# Zinc blende film: how three lines respond to site disorder

## Question

A polycrystalline model film has the zinc blende arrangement, with boron on sublattice A and nitrogen on sublattice B. Its 111, 200 and 220 lines are recorded with X-rays. The site occupation is then changed in one of four ways:

1. A fraction $x=$ 0.1 of the boron sites is empty.
2. The same fraction $x$ of the nitrogen sites is empty, with all boron sites full.
3. Boron and nitrogen trade places: a fraction $y=$ 0.1 of the A sites holds nitrogen, and the same fraction of the B sites holds boron.
4. The exchange of change 3 goes on to $y=1/2$.

For each change, predict the sign of the response of each line by reasoning, then calculate its size.

**Premises.** Scattering is kinematic. The atoms rest on their ideal sites, and an atom has the same real amplitude on either sublattice. Lattice parameter, texture, scattering volume, absorption and beam geometry stay fixed. Occupation is random and independent from site to site, so the Bragg intensity follows from the mean amplitude of each sublattice; diffuse scattering is not counted in the lines.

The amplitudes below, in units of the scattering of one free electron, are assumed values of the model.

| Line | $f_A$ (boron) | $f_B$ (nitrogen) |
|---|---|---|
| 111 | 2.4 | 4.0 |
| 200 | 2.1 | 3.6 |
| 220 | 1.7 | 2.6 |

## Solution

### The three classes

Indices refer to the cubic cell with four A and four B atoms. With the phase convention $e^{+2\pi i(hx_j+ky_j+lz_j)}$, where $x_j,y_j,z_j$ are fractional coordinates, put A at the origin and B at $(1/4,1/4,1/4)$, each repeated by the face-centring translations. Then

$$F=L\,\bigl(f_A+f_B\,i^{\,h+k+l}\bigr),$$

$$L=1+e^{i\pi(h+k)}+e^{i\pi(h+l)}+e^{i\pi(k+l)}.$$

If $h,k,l$ are all even or all odd (unmixed), every pair sum is even and $L=4$. If they are mixed, one pair sum is even and two are odd, so $L=1+1-1-1=0$.

For unmixed indices, the factor $i^{\,h+k+l}$ is $1$, $-1$ or $\pm i$. Hence

$$|F|^2=\begin{cases}16(f_A+f_B)^2, & h+k+l=4n\\[2pt] 16(f_A-f_B)^2, & h+k+l=4n+2\\[2pt] 16(f_A^2+f_B^2), & h+k+l\ \text{odd.}\end{cases}$$

The 220 line belongs to the sum class, 200 to the difference class and 111 to the odd class.

### Prediction by reasoning

In the table of amplitudes, $f_B>f_A$ for every line.

**Change 1.** Empty boron sites lower the mean $f_A$. The sum and the sum of squares fall, so 220 and 111 weaken. The difference $f_B-f_A$ grows, so **200 strengthens although atoms have been removed**.

**Change 2.** Empty nitrogen sites lower the mean $f_B$. Again 220 and 111 weaken. The larger amplitude now moves towards the smaller one, so 200 weakens too, as long as the mean $f_B$ has not dropped below $f_A$.

**Change 3.** Exchange conserves the sum of the two mean amplitudes, so 220 does not respond. It brings the two means closer together, so 200 weakens. For a fixed sum, the sum of squares falls as the two terms approach each other, so 111 weakens as well.

**Change 4.** At $y=1/2$ both sublattices have the same mean amplitude. The difference is zero and 200 vanishes, while 220 keeps its intensity and 111 survives.

The 200 line is the sensitive one: a step in amplitude is compared with the difference $f_B-f_A$, whereas for 220 it is compared with the sum.

### Calculation

Let $R$ be the intensity of a line after the change divided by its intensity before. The fixed experimental factors cancel, so $R$ is the ratio of the two values of $|F|^2$. Write $S=f_A+f_B$, $D=f_B-f_A$ and $Q=f_A^2+f_B^2$, each taken with the amplitudes of the line concerned.

**Change 1.** Replace $f_A$ by $(1-x)f_A$. The sum becomes $S-xf_A$ and the difference $D+xf_A$, so

$$R_{220}=\Bigl(1-\frac{xf_A}{S}\Bigr)^2,\qquad R_{200}=\Bigl(1+\frac{xf_A}{D}\Bigr)^2,$$

$$R_{111}=1-x(2-x)\frac{f_A^2}{Q}.$$

The last form uses $1-(1-x)^2=x(2-x)$. The 200 line gains 30.0 percent.

**Change 2.** Replace $f_B$ by $(1-x)f_B$. Both the sum and the difference are reduced by $xf_B$:

$$R_{220}=\Bigl(1-\frac{xf_B}{S}\Bigr)^2,\qquad R_{200}=\Bigl(1-\frac{xf_B}{D}\Bigr)^2,$$

$$R_{111}=1-x(2-x)\frac{f_B^2}{Q}.$$

The 200 line loses 42.2 percent.

**Changes 3 and 4.** The mean amplitudes are

$$f_A'=(1-y)f_A+yf_B,\qquad f_B'=(1-y)f_B+yf_A.$$

Their sum is $S$ and their difference is $(1-2y)D$. Since $f_A'^2+f_B'^2=\tfrac12\bigl[S^2+(1-2y)^2D^2\bigr]$ and $Q=\tfrac12(S^2+D^2)$,

$$R_{220}=1,\qquad R_{200}=(1-2y)^2,\qquad R_{111}=1-2y(1-y)\frac{D^2}{Q}.$$

For change 3, the 200 line loses 36 percent.

### Results for the model film

| Change | $R_{111}$ | $R_{200}$ | $R_{220}$ |
|---|---|---|---|
| 1: boron sites empty | 0.950 | 1.30 | 0.922 |
| 2: nitrogen sites empty | 0.860 | 0.578 | 0.883 |
| 3: partial exchange | 0.979 | 0.640 | 1 |
| 4: exchange to $y=1/2$ | 0.941 | 0 | 1 |

Every sign agrees with the prediction, and in each row 200 shows the largest relative change.

### Two ways to extinguish 200

In change 2, $R_{200}$ reaches zero when $xf_B=D$, that is at

$$x_0=1-\frac{f_A}{f_B}=0.417.$$

In terms of $x_0$, $R_{200}=(1-x/x_0)^2$. Beyond $x_0$ the line therefore grows again, and it regains its initial intensity at $2x_0=$ 0.833. The value $x_0$ depends on the ratio $f_A/f_B$ at the line in question, so another line of the difference class with a different ratio is not extinguished at the same vacancy fraction.

How do the three lines respond as the nitrogen sites are emptied completely? The plot shows $R$ against $x$ for change 2, with all boron sites full and the amplitudes of the model film. The 111 and 220 lines fall throughout, whereas 200 touches zero at $x_0=$ 0.417 and then rises past its initial intensity.

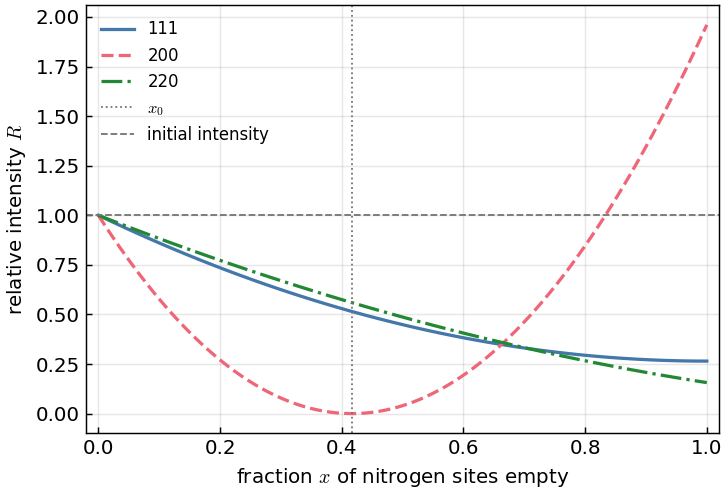

In change 4 the two mean amplitudes are equal for every line, whatever the ratio $f_A/f_B$. The whole class $h+k+l=4n+2$ vanishes together. With the mixed indices already absent, these are the extinctions of the diamond lattice for identical spherical atoms.

### Answer

If one of changes 1 to 3 has occurred, with the stated fractions, the signs identify it:

- 200 rises and 220 falls: boron sites are empty.
- 200 and 220 both fall: nitrogen sites are empty.
- 200 falls and 220 stays constant: boron and nitrogen have exchanged sites.

The 111 line falls in all three cases, so its sign does not distinguish them.